# Appendix A. Modulation depth and loss of a microresonator inferred from parametric photon counts

A cavity mode whose frequency is modulated at twice its mean value gains photons from the vacuum. The number registered by a detector depends on the modulation depth $\eta$, the quality factor $Q$ and a detection probability $\beta$. This appendix derives that dependence, recovers the three parameters from four readings, and carries the errors of the readings through to the parameters.

## A.1 A mode with a modulated index

The setting is a lithium niobate microresonator whose refractive index is modulated by an external drive. It is represented by a model: a nonmagnetic, isotropic, nondispersive dielectric with a prescribed index $n(\mathbf r,t)$. No measured property of lithium niobate enters, and all results are those of the model. The drive is classical and is not depleted by the creation of photons. One standing-wave mode of unmodulated angular frequency $\omega_0$ is kept, and it is taken to be uncoupled from all others. SI units are used.

Write the displacement field of the mode as $\mathbf D=q(t)\,\mathbf D_0(\mathbf r)$, with a real profile $\mathbf D_0$. By the Ampère–Maxwell law the magnetic field is proportional to $\dot q$, and $\mathbf D_0$ is normalised so that the magnetic energy is $\dot q^2/2$. The electric energy is the volume integral of $D^2/(2\varepsilon_0n^2)$. With the momentum $P=\dot q$, the Hamiltonian is

$$H=\frac{P^2}{2}+\frac{\omega^2(t)\,q^2}{2},\qquad \omega^2(t)=\int\frac{D_0^2(\mathbf r)}{\varepsilon_0\,n^2(\mathbf r,t)}\,dV. \tag{A1}$$

In the core of the resonator let $n=n_0-\Delta n\,u(\mathbf r)\sin2\omega_0t$, where $u$ is a real profile whose largest magnitude is 1. Outside the core the index is constant in time. To first order in $\Delta n/n_0$, (A1) gives

$$\omega(t)=\omega_0(1+\eta\sin2\omega_0t),\qquad \eta=\Gamma\,\frac{\Delta n}{n_0},\qquad \Gamma=\int_{\rm core}u\,w\,dV. \tag{A2}$$

Here $w(\mathbf r)$ is the electric energy density of the unmodulated mode, normalised to unit integral over all space. The sign of $u$ is chosen so that the overlap $\Gamma$ is positive, and $\Delta n>0$.

Quantising with $q=\sqrt{\hbar/2\omega_0}\,(a+a^\dagger)$ and $[a,a^\dagger]=1$ gives, to first order in $\eta$,

$$H=\hbar\omega_0\left(a^\dagger a+\tfrac12\right)+\tfrac12\hbar\eta\omega_0\sin(2\omega_0t)\,(a+a^\dagger)^2 .$$

In the frame rotating at $\omega_0$, the operator $a$ acquires the factor $e^{-i\omega_0t}$. The second term is then averaged over one modulation period, under the premises $\eta\ll1$ and $\eta^2\omega_0t\ll1$. The average of $\sin(2\omega_0t)\,e^{\pm2i\omega_0t}$ is $\pm i/2$, and that of $\sin2\omega_0t$ is zero, so

$$H_I=\frac{i\hbar g}{2}\left(a^{\dagger2}-a^2\right),\qquad g=\frac{\eta\omega_0}{2}. \tag{A3}$$

This Hamiltonian creates and annihilates photons in pairs. The Heisenberg equation $\dot a=ga^\dagger$ has the solution $a(t)=a(0)\cosh gt+a^\dagger(0)\sinh gt$. Starting from the vacuum, the mean photon number $N=\langle a^\dagger a\rangle$ of the lossless mode is therefore

$$N(t)=\sinh^2gt=\sinh^2\frac{\eta\omega_0t}{2}. \tag{A4}$$

## A.2 Loss and threshold

Let the mode lose energy at the rate $\kappa=\omega_0/Q$ to a Markovian reservoir at zero temperature, with $Q\gg1$. The rate is taken to be the same with the modulation on and off. The density operator obeys the Lindblad equation

$$\dot\rho=-\frac{i}{\hbar}[H_I,\rho]+\kappa\left(a\rho a^\dagger-\tfrac12\{a^\dagger a,\rho\}\right).$$

The equations for $N$ and for the pair amplitude $m=\langle a^2\rangle$ form a closed set:

$$\dot N=-\kappa N+2g\,\mathrm{Re}\,m,\qquad \dot m=-\kappa m+g(2N+1). \tag{A5}$$

In the vacuum $N=m=0$, so $m$ stays real. The sum and the difference decouple,

$$\frac{d}{dt}(N\pm m)=(\pm2g-\kappa)(N\pm m)\pm g,$$

and integrate to $N\pm m=\pm g\int_0^te^{(\pm2g-\kappa)s}\,ds$. Half the sum of these two solutions is

$$N(t)=g\int_0^te^{-\kappa s}\sinh(2gs)\,ds=\frac g2\left[\frac{e^{(2g-\kappa)t}-1}{2g-\kappa}-\frac{1-e^{-(2g+\kappa)t}}{2g+\kappa}\right]. \tag{A6}$$

For $\kappa=0$ this reduces to (A4). The behaviour at long times is set by the ratio $2g/\kappa=\eta Q$:

- For $\eta Q<1$, $N$ saturates at $(\eta Q)^2/\{2[1-(\eta Q)^2]\}$.
- For $\eta Q=1$, the first fraction in (A6) is replaced by its limit $t$, and $N$ grows linearly.
- For $\eta Q>1$, $N$ grows exponentially at the rate $2g-\kappa$.

Photons are thus created at any nonzero modulation depth, and their exponential growth requires $\eta Q>1$.

## A.3 The readings

Each measuring cycle starts from the vacuum. The modulation acts for a time $t$ and is then switched off, after which $N$ decays at the rate $\kappa$, by (A5) with $g=0$. A counter opens after a delay $d$ from the switch-off and stays open until the mode is empty. The mean number of photons that leave during this gate is $N(t)e^{-\kappa d}$.

Each of them is registered with probability $\beta$, which includes both the share of the loss that enters the detection channel and the efficiency of the detector. The detector is taken to be linear and free of background. The mean count per cycle is then

$$S(t,d)=\beta\,N(t)\,e^{-\kappa d}. \tag{A7}$$

The mode has a vacuum wavelength of 1550 nm, so that $\omega_0=$ 1.215 × 10¹⁵ s⁻¹. The following readings were made up for this exercise and are rounded as data are.

| Reading $j$ | Duration $t_j$ (ns) | Delay $d_j$ (ns) | Mean count $S_j$ | Standard error $\sigma_j$ |
|---|---|---|---|---|
| 1 | 8 | 0 | 0.138 | 0.002 |
| 2 | 16 | 0 | 0.582 | 0.006 |
| 3 | 16 | 8 | 0.086 | 0.002 |
| 4 | 32 | 0 | 5.31 | 0.08 |

The readings come from separate sets of cycles, and their errors are taken to be independent with zero mean. The times and the wavelength are treated as free of error. The unknowns are $g$, $\kappa$ and $\beta$.

Neither limit of (A6) separates the unknowns through its leading behaviour. For $gt\ll1$ and $\kappa t\ll1$ the count without delay is $\beta g^2t^2$, which fixes the product $\beta g^2$. At long times above threshold, the slope of $\ln S$ fixes the difference $2g-\kappa$. The inversion below uses the full form of (A6) for readings 1 to 3, and reading 4 is held back as a test.

## A.4 Inversion

**Loss rate.** Readings 2 and 3 share the same duration, so $\beta$ and $N$ cancel in their ratio:

$$\kappa=\frac{L}{d_3},\qquad L=\ln\frac{S_2}{S_3}. \tag{A8}$$

The data give $L=$ 1.912, $\kappa=$ 0.239 ns⁻¹ and $Q=$ 5.08 × 10⁶.

**Modulation depth.** The probability $\beta$ also cancels in the ratio of readings 2 and 1:

$$R\equiv\frac{S_2}{S_1}=\frac{N(t_2)}{N(t_1)}. \tag{A9}$$

With $\kappa$ known, this is one equation for $g$. To establish that it has at most one solution, let $\langle f\rangle_t$ denote the average of a function $f(s)$ over $0\le s\le t$ with the positive normalised weight

$$W_t(s)=\frac{g\,e^{-\kappa s}\sinh2gs}{N(t)}.$$

Differentiating (A6) under the integral gives the logarithmic sensitivities

$$A(t)\equiv\frac{\partial\ln N}{\partial\ln g}=1+\langle2gs\coth2gs\rangle_t,\qquad B(t)\equiv-\frac{\partial\ln N}{\partial\ln\kappa}=\kappa\langle s\rangle_t. \tag{A10}$$

For any strictly increasing $f$,

$$\frac{d\langle f\rangle_t}{dt}=W_t(t)\,\bigl[f(t)-\langle f\rangle_t\bigr]>0 .$$

Both $s$ and $2gs\coth2gs$ increase with $s$. Writing $A_j=A(t_j)$ and $B_j=B(t_j)$, it follows for $t_2>t_1$ that

$$\frac{\partial\ln R}{\partial\ln g}=\Delta A\equiv A_2-A_1>0,\qquad -\frac{\partial\ln R}{\partial\ln\kappa}=\Delta B\equiv B_2-B_1>0. \tag{A11}$$

The ratio $R$ therefore rises strictly with $g$ and falls with $\kappa$. It grows without bound as $g\to\infty$. Its values for $g\to0$ and at the threshold $2g=\kappa$ follow from (A6):

$$R_0=\frac{1-(1+\kappa t_2)e^{-\kappa t_2}}{1-(1+\kappa t_1)e^{-\kappa t_1}},\qquad R_{\rm th}=\frac{2\kappa t_2-1+e^{-2\kappa t_2}}{2\kappa t_1-1+e^{-2\kappa t_1}}.$$

Equation (A9) has a unique positive root when $R>R_0$ and none otherwise. The root lies above threshold when $R>R_{\rm th}$.

Here $R=$ 4.22, while $R_0=$ 1.57 and $R_{\rm th}=$ 2.34. A unique solution thus exists, and it lies above threshold. Solving (A9) numerically gives $g=$ 0.185 ns⁻¹, and hence $\eta=2g/\omega_0=$ 3.04 × 10⁻⁷ and $\eta Q=$ 1.547.

**Detection probability.** With these rates, (A6) gives $N(t_1)=$ 1.15 photons, so that $\beta=S_1/N(t_1)=$ 0.119. This lies between 0 and 1, as a probability must.

**Effect of omitting the loss.** Since $t_2=2t_1$, the lossless law (A4) would turn (A9) into $R=4\cosh^2gt_1$, with the root

$$g_0=\frac{1}{t_1}\,\mathrm{arcosh}\frac{\sqrt R}{2}.$$

By (A11), loss lowers $R$ at fixed $g$, and a larger $g$ is needed to restore it. Hence $g_0$ is a lower bound on $g$ whenever $R>4$. The data give $g_0=$ 0.0289 ns⁻¹, smaller than $g$ by a factor of 6.4. The corresponding detection probability, $S_1/\sinh^2g_0t_1=$ 2.54, exceeds 1. The central values of readings 1 and 2 therefore admit no lossless interpretation.

## A.5 Propagation of errors

Let $e_j=\delta S_j/S_j$ be the relative error of reading $j$, with standard deviation $r_j=\sigma_j/S_j$. For the first three readings these standard deviations are 1.4 %, 1.0 % and 2.3 %. All errors are propagated to first order in the $e_j$. Varying the logarithm of (A7) and using (A10) gives

$$e_j=A_j\,\delta\ln g-(B_j+\kappa d_j)\,\delta\ln\kappa+\delta\ln\beta. \tag{A12}$$

The difference of the equations for $j=2$ and $j=3$ isolates $\kappa$. The difference for $j=2$ and $j=1$ then gives $g$, and the equation for $j=1$ gives $\beta$:

$$\begin{aligned}\delta\ln\kappa&=\frac{e_2-e_3}{L},\\ \delta\ln g&=\frac{e_2-e_1}{\Delta A}+\frac{\Delta B}{\Delta A}\,\frac{e_2-e_3}{L},\\ \delta\ln\beta&=e_1-A_1\,\delta\ln g+B_1\,\delta\ln\kappa.\end{aligned} \tag{A13}$$

Because $\omega_0$ is fixed, $\delta\ln\eta=\delta\ln g$ and $\delta\ln Q=-\delta\ln\kappa$. The error of the threshold parameter is $\delta\ln(\eta Q)=\delta\ln g-\delta\ln\kappa$.

At the solution of Section A.4, the sensitivities are $A_1=$ 3.03, $B_1=$ 1.22, $\Delta A=$ 2.03 and $\Delta B=$ 1.39. The table lists the resulting coefficients of the $e_j$. Each relative standard error is the root of the sum of the squares of the coefficients multiplied by their $r_j$.

| Variation | $e_1$ | $e_2$ | $e_3$ | Standard error (%) |
|---|---|---|---|---|
| $\delta\ln g$ | -0.493 | 0.850 | -0.357 | 1.4 |
| $\delta\ln\kappa$ | 0 | 0.523 | -0.523 | 1.3 |
| $\delta\ln\beta$ | 2.496 | -1.944 | 0.448 | 4.3 |
| $\delta\ln(\eta Q)$ | -0.493 | 0.327 | 0.166 | 0.88 |

Let $\boldsymbol\theta=(\ln g,\ln\kappa,\ln\beta)^{\mathsf T}$, with the rates in any fixed unit, and let $K$ be the matrix formed by the first three rows of coefficients. The covariance matrix of $\boldsymbol\theta$ is

$$C=K\,\mathrm{diag}(r_1^2,r_2^2,r_3^2)\,K^{\mathsf T}. \tag{A14}$$

Readings 2 and 3 enter both rates, which produces the positive covariance

$$C_{12}=\frac{1}{L\,\Delta A}\left[\left(1+\frac{\Delta B}{L}\right)r_2^2+\frac{\Delta B}{L}\,r_3^2\right].$$

The correlation coefficient is $C_{12}/\sqrt{C_{11}C_{22}}=$ 0.79. The variance of $\ln(\eta Q)$ is $C_{11}+C_{22}-2C_{12}$, and for these data $\eta Q$ has a smaller relative error than either $\eta$ or $Q$. Leaving out the covariance would give 1.9 % in place of 0.88 %.

**Choice of durations.** The error of $g$ in (A13) carries the factor $1/\Delta A$. For $gt\ll1$ and $\kappa t\ll1$ the weight $W_t(s)$ is proportional to $s$, so that $\langle s^2\rangle_t=t^2/2$. With $x\coth x\simeq1+x^2/3$, (A10) gives

$$\Delta A\simeq\tfrac23\,g^2\,(t_2^2-t_1^2).$$

At fixed relative errors of the readings and a fixed ratio $t_2/t_1$, the error of $g$ thus diverges as the inverse square of the duration when the pulses are shortened.

**Systematic errors.** A common calibration error of the counts has $e_1=e_2=e_3$. By (A13) it passes entirely into $\beta$ and leaves $g$ and $\kappa$ unchanged. A common scale error of all times rescales $g$ and $\kappa$ by the inverse factor. It leaves $\eta Q$ and $\beta$ unchanged, because (A7) contains the rates through the products $gt$, $\kappa t$ and $\kappa d$.

An unrecognised background $S_b$ in each reading gives $e_j=S_b/S_j$. For an assumed $S_b=$ 0.001 counts per cycle, (A13) shifts $g$ by −0.63 %, $\kappa$ by −0.52 % and $\eta Q$ by −0.11 %.

## A.6 Test and refinement with the fourth reading

The parameters of Section A.4 predict the count $S_4^{\rm pred}=\beta N(t_4)$. By (A12), its relative variation is $\mathbf v^{\mathsf T}\delta\boldsymbol\theta$, where

$$\mathbf v=(A_4,\,-B_4,\,1)^{\mathsf T},$$

with $A_4=$ 10.2 and $B_4=$ 5.96. The relative variance of the prediction is $\mathbf v^{\mathsf T}C\mathbf v$, which gives $S_4^{\rm pred}=$ 5.45 ± 0.29. Reading 4 is independent of the other three, so the logarithmic residual and its variance are

$$y=\ln\frac{S_4}{S_4^{\rm pred}},\qquad \sigma_y^2=\mathbf v^{\mathsf T}C\mathbf v+r_4^2. \tag{A15}$$

The values are $y=$ −0.025 and $\sigma_y=$ 0.055. The prediction agrees with the reading within one standard error, at twice the longest duration used in the inversion.

Could a model without loss have predicted reading 4 as well? The figure shows the count (A7) against the duration for $g=$ 0.185 ns⁻¹, $\kappa=$ 0.239 ns⁻¹ and $\beta=$ 0.119, without delay and with the delay $d_3=$ 8 ns, together with the readings and the lossless law fitted in Section A.4. Both curves without delay pass through readings 1 and 2, but they separate at longer durations, and at $t_4$ the lossless law gives only 2.9 counts against the reading of 5.31.

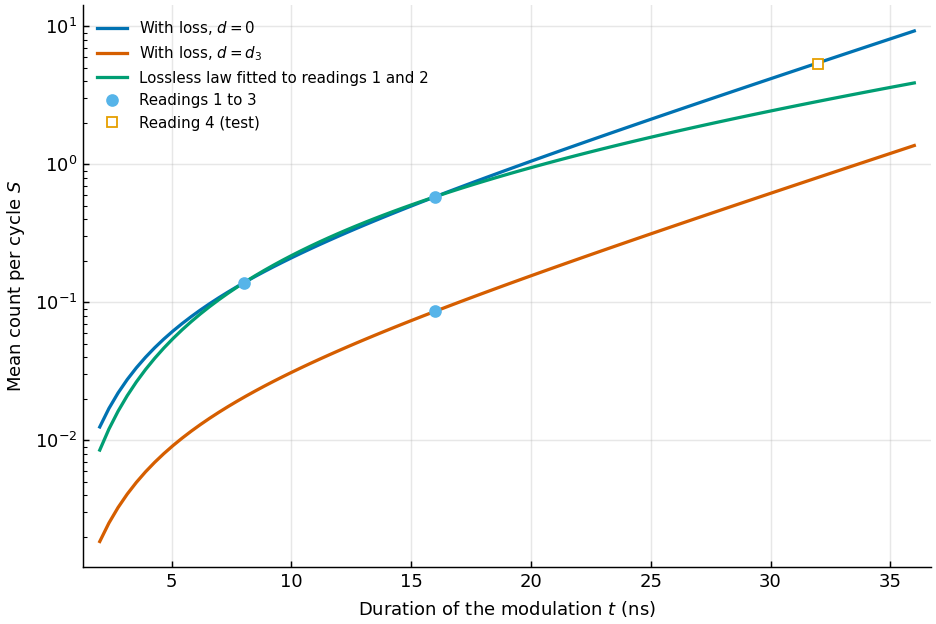

Reading 4 can now be included by weighted least squares. The first three readings are reproduced with zero residual, so a shift $\delta\boldsymbol\theta$ of the parameters costs, in the linearised model,

$$\chi^2=\delta\boldsymbol\theta^{\mathsf T}C^{-1}\delta\boldsymbol\theta+\frac{(y-\mathbf v^{\mathsf T}\delta\boldsymbol\theta)^2}{r_4^2}.$$

Setting the gradient to zero gives $(C^{-1}+\mathbf v\mathbf v^{\mathsf T}/r_4^2)\,\delta\boldsymbol\theta=\mathbf v\,y/r_4^2$. The inverse of the matrix on the left is the new covariance $C'$, and the Sherman–Morrison formula yields

$$\delta\boldsymbol\theta=\frac{C\mathbf v\,y}{\sigma_y^2},\qquad C'=C-\frac{C\mathbf v\mathbf v^{\mathsf T}C}{\sigma_y^2}. \tag{A16}$$

The minimum is $\chi^2=y^2/\sigma_y^2=$ 0.21, for one degree of freedom. The matrix subtracted from $C$ is positive semidefinite, so no variance increases. The refined parameters are:

| Parameter | Value | Relative standard error (%) |
|---|---|---|
| $g$ (ns⁻¹) | 0.1839 | 0.86 |
| $\kappa$ (ns⁻¹) | 0.239 | 1.3 |
| $\beta$ | 0.122 | 1.8 |
| $\eta$ | 3.03 × 10⁻⁷ | 0.86 |
| $Q$ | 5.09 × 10⁶ | 1.3 |
| $\eta Q$ | 1.542 | 0.53 |

These values meet the premises $\eta\ll1$ and $Q\gg1$. The remaining premise of the averaging holds for the longest pulse, for which $\eta^2\omega_0t_4=$ 3.6 × 10⁻⁶.

## A.7 Index amplitude and photon yield

The counts depend on $\Delta n$, $n_0$ and $\Gamma$ through the single combination $\eta$ of (A2), so the index amplitude requires two further inputs. Take an assumed index $n_0=$ 2.2, treated as free of error, and an assumed overlap $\Gamma=$ 0.5 ± 0.05, whose error is independent of the counts. Then

$$\Delta n=\frac{n_0\,\eta}{\Gamma},\qquad \left(\frac{\sigma_{\Delta n}}{\Delta n}\right)^2=C'_{11}+\left(\frac{\sigma_\Gamma}{\Gamma}\right)^2. \tag{A17}$$

The model's index amplitude is $\Delta n=$ 1.3 × 10⁻⁶, with a relative standard error of 10 %, to which the overlap contributes more than the counts do.

The threshold parameter and the photon number do not depend on these two assumed inputs. The model resonator operates above threshold, at $\eta Q=$ 1.542 ± 0.008, and its photon number grows at long times at the rate $2g-\kappa=$ 0.129 ns⁻¹. By (A6), a modulation lasting 32 ns leaves a mean of 44 photons in the mode at switch-off, where the same modulation without loss would leave 3.2 × 10⁴ by (A4).